**Examiner:** Take a chain of atoms with hopping $t_0$ and one site raised in energy by $\varepsilon$. The electrons don't interact. I send waves in from the left, at one energy, and let you map the density on that side only. Can you tell me the conductance $G$?

**Student:** I think so. The incoming wave interferes with its reflection, so the ripple tells me how much came back. The rest is transmitted, with probability $T$, and $G=(2e^2/h)\,T$. I'd average the crest and trough densities to get $T$.

**Examiner:** Try that on the orange curve in panel (a).

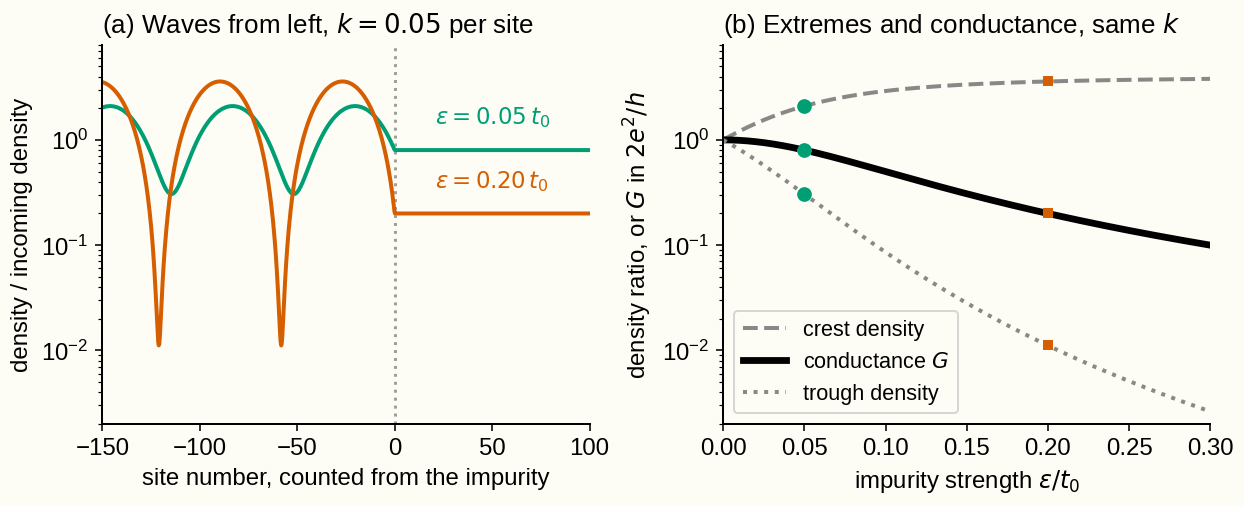

**Student:** The crest is near 3.6 and the trough near 0.01, so the average is 1.8. That can't be a probability. To the right of the impurity the orange line gives $T$ directly, since the electrons have the same speed on both sides, and it runs far below 1.8. My average adds the reflected density to the incoming one, so it rises as the conductance falls.

**Examiner:** Now panel (b). Pick any impurity strength and compare two vertical distances: from the black curve up to the dashed one, and down to the dotted one.

**Student:** The comparison comes out the same way at every strength. On a logarithmic axis, distances are ratios, so

$$T=\sqrt{\text{crest}\times\text{trough}}.$$

With reflection amplitude $r$, the wave amplitude is $1+|r|$ at a crest and $1-|r|$ at a trough. Their product is $1-|r|^2$, which is $T$.

**Examiner:** A tunnelling microscope doesn't select waves from the left. Suppose it sees the states fed by both leads, equally weighted, at this same energy. Does your rule survive?

**Student:** Waves from the right reach the left side only by transmission. There they travel one way, without ripples, and add a flat density $T$. So the crest becomes

$$(1+|r|)^2+1-|r|^2=2(1+|r|),$$

and the trough becomes $2(1-|r|)$. The square root has to go: I divide both densities by their average, which is 2, and the plain product is $T$.

**Examiner:** Suppose the microscope reports 2.9 at the crests and 1.1 at the troughs, in units of the density coming in from one lead.

**Student:** Then $T=1.45\times0.55\approx0.80$. The division by the average also removes the unknown scale of the microscope signal, so I need no calibration of the incoming density.

**Examiner:** And which mark in panel (b) would a current measurement between the two leads have to hit?

**Student:** The middle teal one. The microscope gets there from a ripple, the ammeter from a current, and neither has to know the impurity strength.